DC self-bias from the waveform extrema and the sheath symmetry

Result

A generator with a periodic voltage V(t) of zero mean drives one electrode of a plasma reactor through a blocking capacitor. Let V_max > 0 and V_min < 0 be the extrema of V(t), taken with their signs, and let V_pp = V_max − V_min. Let U_p and U_g be the peak magnitudes of the voltages across the sheath at the powered electrode and the sheath at ground. Their ratio a = U_g/U_p is the symmetry parameter. When the voltage across the plasma bulk and the minimum sheath voltages are neglected, the mean potential of the powered electrode, called the dc self-bias, is

η = −(V_max + a V_min)/(1 + a).   (1)

The peak sheath voltages are

U_p = V_pp/(1 + a),   U_g = a V_pp/(1 + a).   (2)

For a sinusoidal drive V(t) = V_0 cos ωt of amplitude V_0, equation (1) becomes

η = −V_0 (1 − a)/(1 + a).   (3)

Problems 1 to 4 prove these statements. Problems 5 to 8 derive their consequences and the value of a, and Problem 9 applies them to a geometrically asymmetric argon reactor.

Conventions and premises

Potentials are measured from ground, and SI units are used. The elementary charge is e, the vacuum permittivity is ε₀, and ⟨…⟩ is the mean over one period. The subscripts p and g denote the powered electrode, of area A_p, and the grounded surface, of area A_g. These two conductors are the boundaries of the plasma. A sheath voltage u is the potential of the plasma minus that of the adjacent surface. The current I counts as positive when it flows from the generator through the capacitor and the discharge to ground.

P1. The discharge is in a periodic steady state with the period of the continuous waveform V(t). The blocking capacitance C_B is so large that the variation of its voltage within a period is neglected in the voltage balance.

P2. The plasma bulk is neutral and has a single potential Φ(t).

P3. Each sheath is planar and is the same over its whole surface. At a distance x from the surface, singly charged positive ions have a density n(x) > 0 that does not change in time. Electrons are absent for x < s(t) and neutralise the ions for x > s(t). The electric field vanishes at the sheath edge x = s(t).

P4. The charge that ions and electrons deliver to either surface within a period is neglected beside the charge stored in the sheaths. The current through each sheath is then displacement current.

P5. Each sheath collapses to zero width at least once in a period, so that its minimum voltage is zero.

Under P1 to P5 and for any ion density profiles, (1) and (2) hold for any such waveform, and (3) holds for a sinusoid.

Problem 1. The voltage balance

Show that the mean current vanishes and that the sheath voltages obey

η + V(t) = u_g(t) − u_p(t).   (4)

Solution. Let V_e be the potential of the powered electrode and V_C = V − V_e the voltage across the capacitor. Then I = C_B dV_C/dt. By P1, V_C returns to its starting value after one period, so ⟨I⟩ = 0. The surface charge of each electrode is periodic too. The electrons that a surface collects in one period therefore cancel the charge of the ions it collects. In the model, the collapse in P5 stands for the phase in which these electrons arrive.

By definition η = ⟨V_e⟩. Because ⟨V⟩ = 0, the mean capacitor voltage is ⟨V_C⟩ = −η. By P1, V_C is replaced by this mean, which gives

V_e(t) = η + V(t).

By P2 both sheaths border on the same potential Φ. Hence u_g = Φ and u_p = Φ − V_e. Subtraction gives V_e = u_g − u_p, which is (4). The mean of (4) is

η = ⟨u_g⟩ − ⟨u_p⟩.

A negative bias thus means that the powered sheath carries the larger mean voltage.

Problem 2. Charge and voltage of one sheath

A sheath of area A and width s holds the positive space charge Q. Show that

du/dQ = s/(ε₀A),   (5)

so that u increases strictly with Q. Show also that at the largest width s_m, where the charge is Q_m, the voltage is

U = γ Q_m²/(2eε₀ n̄ A²).   (6)

Here n̄ is the mean ion density over 0 < x < s_m, and γ is a number fixed by the shape of the density profile.

Solution. The charge is

Q = eA ∫₀ˢ n(x) dx.

Gauss's law, dE/dx = en/ε₀, with E(s) = 0 gives the field

E(x) = −(e/ε₀) ∫ₓˢ n(x′) dx′.

The field points toward the surface. At x = 0 it equals −Q/(ε₀A), so the surface carries the charge −Q. The sheath voltage is u = −∫₀ˢ E dx. Exchanging the order of the two integrations gives

u = (e/ε₀) ∫₀ˢ x n(x) dx.

Both Q and u vanish at s = 0 and are positive for s > 0. Their derivatives are dQ/ds = eA n(s) and du/ds = e s n(s)/ε₀, and the quotient of these is (5).

Now take the integrals from 0 to s_m and define

n̄ = (1/s_m) ∫ n dx,   γ = [2/(n̄ s_m²)] ∫ x n dx.

Then Q_m = eA n̄ s_m and U = γ e n̄ s_m²/(2ε₀). Eliminating s_m gives (6).

A uniform density has γ = 1. A linear profile n = n₀(1 + kx/s_m) with k > 0 has n̄ = n₀(1 + k/2) and γ = (6 + 4k)/(6 + 3k). For a uniform density n the calculation holds at every width, so that

u = Q²/(2eε₀ n A²) = e n s²/(2ε₀).   (7)

Problem 3. The instants of the sheath peaks

Show that the total sheath charge is constant. Deduce that the grounded sheath peaks when V = V_max, that the powered sheath peaks when V = V_min, and that

η + V_max = U_g,   η + V_min = −U_p.   (8)

Solution. The powered electrode carries the charge −Q_p. By P4 this charge changes through the current I that enters from the capacitor, so I = −dQ_p/dt. The grounded surface carries −Q_g, and the same current leaves it for ground, so I = dQ_g/dt. It follows that

Q_p + Q_g = Q_T,   (9)

with a constant Q_T. The right side of (4) is now a function of the single variable Q_p:

η + V = u_g(Q_T − Q_p) − u_p(Q_p).

By (5), its derivative with respect to Q_p is

−(s_g/A_g + s_p/A_p)/ε₀.

The two widths cannot vanish together: Q_T would then be zero, and V would be constant. The derivative is therefore negative, and Q_p falls whenever V rises.

At V = V_max the charge Q_p has its least value, which is zero by P5. At that instant u_p = 0 and Q_g = Q_T, and the grounded sheath has its peak voltage U_g. At V = V_min the charge Q_p is largest and Q_g is least. There Q_g = 0, u_g = 0 and Q_p = Q_T, and the powered sheath has its peak voltage U_p. Writing (4) at these two instants gives (8).

The argument also shows that the two sheaths have the same peak charge Q_T. Furthermore, C_B dV_C/dt = −dQ_p/dt, so the capacitor voltage swings by Q_T/C_B from peak to peak. The condition on the capacitor in P1 is thus Q_T/C_B ≪ V_pp.

Problem 4. The self-bias

Prove (1), (2) and (3), and express a in terms of the bias and the extrema.

Solution. Put U_g = aU_p in (8):

η + V_max = aU_p,
η + V_min = −U_p.

Multiply the second equation by a and add it to the first. The sheath voltage drops out:

(1 + a)η + V_max + aV_min = 0.

This is (1). Subtracting the second equation from the first gives V_pp = (1 + a)U_p, which with U_g = aU_p is (2). The two peak voltages add up to V_pp, and a fixes how this sum is divided. For a sinusoid, V_max = V_0 and V_min = −V_0, and (1) reduces to (3).

The quotient of the two equations gives the inverse relation

a = −(V_max + η)/(V_min + η).

The bias and the two extrema therefore determine a without any knowledge of the density profiles.

Problem 5. Two sources of bias

Split (1) into a part due to the waveform and a part due to unequal sheaths, and find the range of η. Evaluate the bias for a = 1 and V(t) = V_1(cos ωt + cos 2ωt), with V_1 > 0.

Solution. Write each extremum as the midpoint (V_max + V_min)/2 plus or minus V_pp/2. Equation (1) becomes

η = −(V_max + V_min)/2 − (V_pp/2)(1 − a)/(1 + a).   (10)

The first term vanishes when the positive and negative excursions have equal size. The second vanishes when the sheaths have equal peak voltages. At fixed extrema,

dη/da = V_pp/(1 + a)² > 0.

The bias thus rises steadily from −V_max in the limit a → 0 to −V_min in the limit a → ∞. For a sinusoid its magnitude is less than V_0, and it is negative for a < 1, zero for a = 1 and positive for a > 1.

For the two-frequency waveform put c = cos ωt, so that V/V_1 = 2c² + c − 1 with −1 ≤ c ≤ 1. The maximum is 2, at c = 1. The minimum is −9/8, at c = −1/4. With a = 1, equation (10) gives

η = −(7/16)V_1.

Reversing the sign of the second harmonic changes the extrema to (9/8)V_1 and −2V_1, and the bias to +(7/16)V_1. A waveform of zero mean can therefore produce a bias of either sign between sheaths of equal peak voltage.

Equation (10) splits the bias into a waveform term and a sheath term, and the plot shows their sum η/V_pp against a for the sinusoid and the two waveforms with a second harmonic, each at fixed extrema. The sheath term gives all three curves the same rise with a, while the waveform term shifts the curve by 0.14, downward for V_1(cos ωt + cos 2ωt) and upward for the reversed harmonic. The bias vanishes at a = −V_max/V_min, which is 1 for the sinusoid, 16/9 for the lower curve and 9/16 for the upper one.

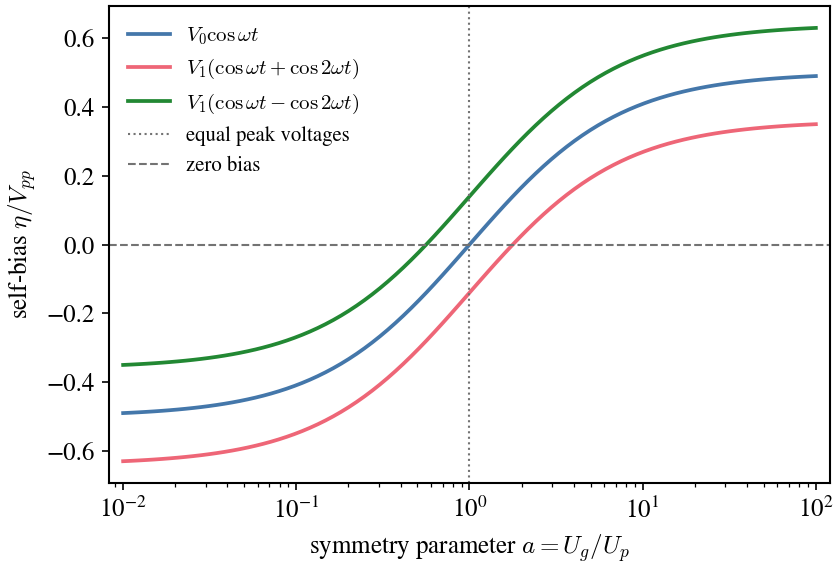

Problem 6. The symmetry parameter

Show that

a = (A_p/A_g)² (n̄_p/n̄_g)(γ_g/γ_p).   (11)

Solution. By Problem 3, both sheaths have the peak charge Q_m = Q_T. Equation (6) then gives

U_p = γ_p Q_T²/(2eε₀ n̄_p A_p²),
U_g = γ_g Q_T²/(2eε₀ n̄_g A_g²).

The charge cancels in the quotient U_g/U_p, which is (11).

The quantities n̄ and γ are taken over the peak widths, so for nonuniform profiles a can depend on the drive. For uniform densities n_p and n_g it does not, and it takes the value

a₀ = (A_p/A_g)² (n_p/n_g).   (12)

If these two densities are also equal, a is the square of the area ratio, and (3) becomes

η = −V_0 (A_g² − A_p²)/(A_g² + A_p²).

The smaller surface then has the larger sheath voltage, because it stores the same peak charge on less area. Driving the smaller electrode with a sinusoid gives a negative bias.

Problem 7. Time dependence and mean sheath voltages

For uniform ion densities, find u_p(t) and u_g(t). For a sinusoidal drive and a ≠ 1, show that

⟨u_p⟩ = U_p [(1 + 3a²)/2 − 4aL/π]/(1 − a)²,
⟨u_g⟩ = U_g [(3 + a²)/2 − 4L/π]/(1 − a)².   (13)

Here L is the integral of √(1 − (1 − a²) sin²ψ) over ψ from 0 to π/2, the complete elliptic integral of the second kind with parameter 1 − a².

Solution. Put q = Q_p/Q_T. By (7) and (9),

u_p = U_p q²,   u_g = aU_p(1 − q)².

Describe the drive by w = (V_max − V)/V_pp, which runs from 0 at the maximum to 1 at the minimum. By (8) and (2), η + V = U_p[a − (1 + a)w]. The balance (4) becomes a(1 − q)² − q² = a − (1 + a)w, or

(1 − a)q² + 2aq = (1 + a)w.

The root that vanishes at w = 0 is

q = (R − a)/(1 − a),   R = √(a² + (1 − a²)w).

At w = 1 it gives R = 1 and q = 1, as Problem 3 requires. Since 1 − q = (1 − R)/(1 − a), the sheath voltages for any waveform are

u_p = U_p (R − a)²/(1 − a)²,
u_g = U_g (1 − R)²/(1 − a)².

For V = V_0 cos ωt one has w = sin²(ωt/2) and R² = 1 − (1 − a²)cos²(ωt/2). The means are ⟨R²⟩ = (1 + a²)/2 and ⟨R⟩ = 2L/π. Expanding the two squares and inserting these means gives (13).

In the difference of the two means the terms in L cancel, leaving

⟨u_g⟩ − ⟨u_p⟩ = −U_p(1 − a)/2.

With U_p = 2V_0/(1 + a) this is the bias (3), in agreement with Problem 1. For a = 1 the equation for q is linear and gives q = w. Both mean voltages are then V_0⟨sin⁴(ωt/2)⟩ = 3V_0/8.

Problem 8. Nonzero minimum sheath voltages

Keep P1 to P4, but let the sheath voltages have prescribed minima δ_p and δ_g in place of P5. With a still defined as U_g/U_p, show that

η = −(V_max + aV_min)/(1 + a) + (aδ_g − δ_p)/(1 + a).   (14)

Find a for uniform ion densities.

Solution. The proof that Q_p falls as V rises did not use the values of the minima. One sheath therefore still peaks when the other is at its minimum, and (8) is replaced by

η + V_max = U_g − δ_p,   η + V_min = δ_g − U_p.

Adding a times the second equation to the first gives (14). Subtracting the second from the first gives

U_p + U_g = S,   where S = V_pp + δ_p + δ_g.

The peak charges of the two sheaths need no longer be equal, so (11) has to be replaced. For uniform densities, (7) and (12) show that √u_p and √(u_g/a₀) are proportional to Q_p and Q_g with the same factor. By (9) their sum is constant. Equating its values at the two extrema of the drive gives

√(U_g/a₀) = √U_p + d,   where d = √(δ_g/a₀) − √δ_p.

Hence U_p + a₀(√U_p + d)² = S. This quadratic equation for √U_p has the solution

√U_p = [√((1 + a₀)S − a₀d²) − a₀d]/(1 + a₀).   (15)

The other root would make the positive quantity √U_p + a₀√(U_g/a₀) negative and is rejected. Finally, a = (S − U_p)/U_p. For δ_p = δ_g = 0 this returns a = a₀, and (14) returns (1).

Problem 9. An asymmetric argon reactor

An argon discharge is driven by a sinusoid of amplitude V_0 = 300 V. The model reactor has the following assumed parameters: a frequency of 13.56 MHz, areas A_p = 300 cm² and A_g = 600 cm², a blocking capacitance of 10 nF, and a uniform Ar⁺ density of 10⁹ cm⁻³ in both sheaths. This density is prescribed and is not calculated from the ion motion. The ion mass is M = 39.95 amu. All results below are those of this model.

(a) Find the self-bias and the peak sheath voltages.
(b) Find the peak widths, the total sheath charge and the swing of the capacitor voltage.
(c) Find the mean sheath voltages and the energy gained by an Ar⁺ test ion that crosses the mean field of each sheath without collisions.
(d) Find the bias when both sheaths keep an assumed minimum voltage of 10 V.

Solution. (a) The densities are uniform and equal, so (12) gives a = (A_p/A_g)² = 0.250. The extrema are ±V_0, and (3) gives

η = −180 V.

By (2), the peak sheath voltages are U_p = 480 V and U_g = 120 V. The potential of the powered electrode swings between −480 V and +120 V. The plasma potential Φ = u_g swings between zero and 120 V. The frequency, the ion mass and the common value of the density do not enter these results.

(b) By (7), s_m = √(2ε₀U/(en)). This is 7.28 mm at the powered electrode and 3.64 mm at ground. The total sheath charge is Q_T = e n A s_m = 35.0 nC, evaluated for either sheath. The capacitor voltage swings by Q_T/C_B = 3.50 V. This is the variation neglected in P1, and it amounts to 0.58 % of V_pp.

(c) The elliptic integral is L = 1.072. Equation (13) gives

⟨u_p⟩ = 215.4 V,   ⟨u_g⟩ = 35.4 V.

The difference ⟨u_g⟩ − ⟨u_p⟩ reproduces the bias of part (a).

The plane x = s_m is at the plasma potential throughout the period, so the mean potential drop from there to the surface is ⟨u⟩. A test ion whose initial energy is neglected thus arrives with the energy e⟨u⟩. This is 215.4 eV at the powered electrode and 35.4 eV at ground. The energy at the powered electrode exceeds e|η| by e⟨u_g⟩, the contribution of the mean plasma potential.

The arrival speeds v = √(2e⟨u⟩/M) are 32.3 km/s and 13.1 km/s. The mean field accelerates the ion along its whole path, so s_m/v is a lower bound on the crossing time. The bound is 3.1 periods for the powered sheath and 3.8 periods for the grounded sheath. In each sheath the crossing therefore spans more than two periods of the field that has been averaged.

(d) With a₀ = 0.250 and δ_p = δ_g = 10 V, equation (15) gives U_p = 467 V. Then U_g = S − U_p = 153 V and a = 0.329. The first term of (14) is -151.6 V and the second is -5.1 V, so that η = -156.7 V.

The minimum voltages shift the bias more through the change of a than through the added term in (14). Equation (1), used with the new ratio of the peak voltages, differs from this bias by 5.1 V. As the minimum voltages go to zero, a returns to 0.250 and the self-bias of the reactor returns to −180 V.